## The Bateman solution of an irreversible first-order chain

### Premises and notation

Consider a chain of surface species

$$1 \to 2 \to 3 \to \dots \to N .$$

Let $c_i(t)$ be the number of species $i$ per unit area. The premises are as follows.

1. Every step is first order and irreversible, with rate constants that depend neither on time nor on coverage.
2. Species $i$ turns into species $i+1$ with the forward constant $f_i>0$. It may also leave the chain, for example by desorption, with the constant $g_i\ge 0$.
3. The total loss constant is $k_i=f_i+g_i$ for $i<N$. The last species has the total loss constant $k_N\ge 0$, and $k_N=0$ describes a final product that stays on the surface.
4. At $t=0$ the first species alone is present: $c_1(0)=C>0$ and $c_i(0)=0$ for $i\ge 2$.

The balance equations are then

$$\frac{dc_1}{dt}=-k_1c_1,\qquad \frac{dc_i}{dt}=f_{i-1}c_{i-1}-k_ic_i\quad (2\le i\le N). \tag{1}$$

The gain term contains $f_{i-1}$, because the part $g_{i-1}$ of the loss does not feed the next species. The loss term contains the full $k_i$.

### The solutions are bounded

The Laplace transform needs a convergent integral, so a bound on $c_i$ comes first. The first equation gives $c_1=Ce^{-k_1t}\ge 0$. Multiplying the equation for $c_i$ by $e^{k_it}$ and integrating from $0$ to $t$ gives

$$c_i(t)=f_{i-1}\int_0^t e^{-k_i(t-t')}c_{i-1}(t')\,dt' .$$

If $c_{i-1}\ge 0$, then $c_i\ge 0$, so by induction all $c_i$ are non-negative. Adding all equations (1) gives

$$\frac{d}{dt}\sum_{i=1}^{N}c_i=-\sum_{i=1}^{N-1}g_ic_i-k_Nc_N\le 0 .$$

The total therefore never exceeds its initial value, and $0\le c_i(t)\le C$.

### Transforming the equations

Define, for real $s>0$,

$$\hat c_i(s)=\int_0^\infty e^{-st}c_i(t)\,dt .$$

The integral converges because $c_i$ is bounded. Integration by parts gives

$$\int_0^\infty e^{-st}\frac{dc_i}{dt}\,dt=\Big[e^{-st}c_i\Big]_0^\infty+s\int_0^\infty e^{-st}c_i\,dt=s\hat c_i(s)-c_i(0),$$

where the upper boundary term vanishes for the same reason. The differential equations (1) become algebraic ones:

$$(s+k_1)\hat c_1=C,\qquad (s+k_i)\hat c_i=f_{i-1}\hat c_{i-1}\quad(i\ge 2).$$

Each species contributes one factor $1/(s+k_i)$, and each forward step contributes one factor $f_{i-1}$. Repeated substitution, starting from $\hat c_1=C/(s+k_1)$, yields

$$\hat c_n(s)=C\,F_n\prod_{i=1}^{n}\frac{1}{s+k_i},\qquad F_n=\prod_{i=1}^{n-1}f_i,\qquad F_1=1. \tag{2}$$

Equation (2) holds whether or not some of the $k_i$ coincide.

### Partial fractions and inversion

Now let $k_1,\dots,k_n$ be pairwise different. We seek constants $A_j$ such that

$$\prod_{l=1}^{n}\frac{1}{s+k_l}=\sum_{j=1}^{n}\frac{A_j}{s+k_j}.$$

Multiplication by $\prod_l(s+k_l)$ turns this into the polynomial condition

$$1=\sum_{j=1}^{n}A_j\prod_{l\ne j}(s+k_l).$$

At $s=-k_j$ every term of the sum except the $j$th contains a zero factor. Hence

$$A_j=\prod_{l\ne j}\frac{1}{k_l-k_j}, \tag{3}$$

where $l$ runs from $1$ to $n$ and an empty product equals 1. With these constants, both sides of the polynomial condition have degree at most $n-1$ and agree at the $n$ different points $-k_1,\dots,-k_n$. They are therefore identical, which proves the decomposition.

For $s>0$ and $k_j\ge 0$,

$$\int_0^\infty e^{-st}e^{-k_jt}\,dt=\frac{1}{s+k_j}.$$

By Lerch's theorem, two continuous functions with the same Laplace transform are equal. Inverting term by term gives the Bateman solution

$$\boxed{\,c_n(t)=C\left(\prod_{i=1}^{n-1}f_i\right)\sum_{j=1}^{n}\frac{e^{-k_jt}}{\prod_{l\ne j}(k_l-k_j)}\,} \tag{4}$$

The forward constants set the prefactor, while the total loss constants set the exponents and the denominators.

### Equal loss constants

If all $n$ loss constants equal $k$, the transform (2) is $CF_n/(s+k)^n$. Since

$$\int_0^\infty t^{n-1}e^{-(s+k)t}\,dt=\frac{(n-1)!}{(s+k)^n},$$

the solution is

$$c_n(t)=C\,F_n\,\frac{t^{n-1}}{(n-1)!}\,e^{-kt}.$$

### Arbitrary initial amounts

If species $m$ alone is present at first, the species before it stay at zero, and the chain from $m$ onwards is the same problem with new labels. Equations (1) are linear, so the contributions of all initial amounts add. For pairwise different loss constants,

$$c_n(t)=\sum_{m=1}^{n}c_m(0)\left(\prod_{i=m}^{n-1}f_i\right)\sum_{j=m}^{n}e^{-k_jt}\prod_{\substack{l=m\\ l\ne j}}^{n}\frac{1}{k_l-k_j}. \tag{5}$$

### The start of the curve

Return to the initial condition of premise 4. Expanding the exponentials in (4) gives

$$c_n(t)=C\,F_n\sum_{m=0}^{\infty}\frac{t^m}{m!}S_m,\qquad S_m=\sum_{j=1}^{n}A_j(-k_j)^m .$$

The sums $S_m$ follow from Lagrange interpolation. A polynomial $P(s)$ of degree at most $n-1$ is fixed by its values at the points $-k_j$:

$$P(s)=\sum_{j=1}^{n}P(-k_j)\,A_j\prod_{l\ne j}(s+k_l).$$

Each product on the right begins with $s^{n-1}$, so the coefficient of $s^{n-1}$ in $P$ is $\sum_jA_jP(-k_j)$.

- For $P=s^m$ with $m<n-1$ this coefficient is zero, so $S_m=0$.
- For $P=s^{n-1}$ it is one, so $S_{n-1}=1$.
- For $P=s^n-\prod_l(s+k_l)$ the terms in $s^n$ cancel, and the coefficient of $s^{n-1}$ is $-\sum_lk_l$. Since $P(-k_j)=(-k_j)^n$, it follows that $S_n=-\sum_lk_l$.

Therefore

$$c_n(t)=C\,F_n\,\frac{t^{n-1}}{(n-1)!}\left[1-\frac{t}{n}\sum_{l=1}^{n}k_l+O(t^2)\right]. \tag{6}$$

The leading power counts the forward steps needed to reach species $n$. The loss constants first enter in the next order.

### The yield of a stable end product

Let $k_n=0$ and let all earlier loss constants be positive and pairwise different. As $t\to\infty$, every exponential in (4) vanishes except the one with $j=n$, which equals 1. Its denominator is $\prod_{l<n}k_l$, so

$$c_n(\infty)=C\prod_{i=1}^{n-1}\frac{f_i}{k_i}. \tag{7}$$

Each factor $f_i/k_i$ is the fraction of species $i$ that takes the forward step.

### Illustration: ligand loss on a gate oxide

Consider a model metal precursor adsorbed on a model gate oxide. Species 1, 2, 3 and 4 carry three, two, one and no ligands. The gas supply is shut off at $t=0$, when species 1 alone is present, with an assumed density of 2 × 10¹⁴ cm$^{-2}$. Detached ligands and desorbed molecules do not return.

Each ligand is assumed to leave independently with the constant $\lambda=$ 2 s$^{-1}$. A species with $4-i$ ligands then has $f_i=(4-i)\lambda$. The assumed desorption constants are $g_1=$ 1.5 s$^{-1}$, $g_2=$ 0.5 s$^{-1}$ and $g_3=$ 0.1 s$^{-1}$, and the bare metal centre stays, so $k_4=0$.

For species 3 at $t=$ 0.3 s, the three terms of (4), divided by $C$, are:

| $j$ | $f_j$ (s$^{-1}$) | $k_j$ (s$^{-1}$) | $f_1f_2A_je^{-k_jt}$ |
|---|---|---|---|
| 1 | 6.0 | 7.5 | 0.156 |
| 2 | 4.0 | 4.5 | −0.864 |
| 3 | 2.0 | 2.1 | 0.986 |

Their sum is $c_3/C=$ 0.278, so $c_3=$ 5.57 × 10¹³ cm$^{-2}$.

At the earlier time $t=$ 0.01 s, the leading term of (6) gives 2.400 × 10¹¹ cm$^{-2}$. Including the term linear in $t$ inside the bracket changes this to 2.287 × 10¹¹ cm$^{-2}$, while the full sum (4) gives 2.290 × 10¹¹ cm$^{-2}$.

At long times, (7) gives the density of bare metal centres in this model:

$$c_4(\infty)=C\,\frac{f_1f_2f_3}{k_1k_2k_3}.$$

Its value is 1.35 × 10¹⁴ cm$^{-2}$, a fraction 0.677 of the precursor molecules present at the start. The remaining fraction, 0.323, has desorbed.

Species 2 reaches its maximum before species 3 does, while species 4 rises steadily towards the limit (7), marked by the horizontal line. The curves show $c_i/C$ against time for $\lambda=$ 2 s$^{-1}$, $g_1=$ 1.5 s$^{-1}$, $g_2=$ 0.5 s$^{-1}$, $g_3=$ 0.1 s$^{-1}$ and $k_4=0$.

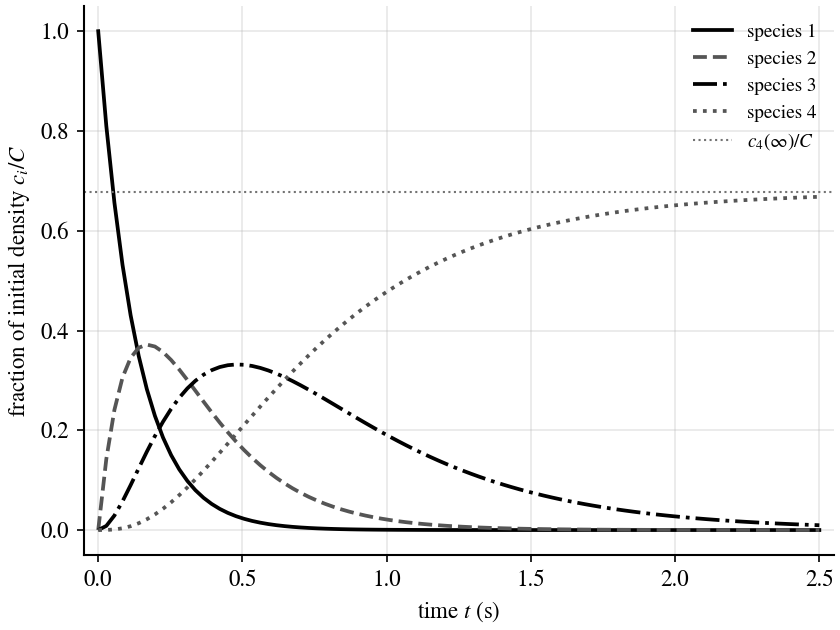

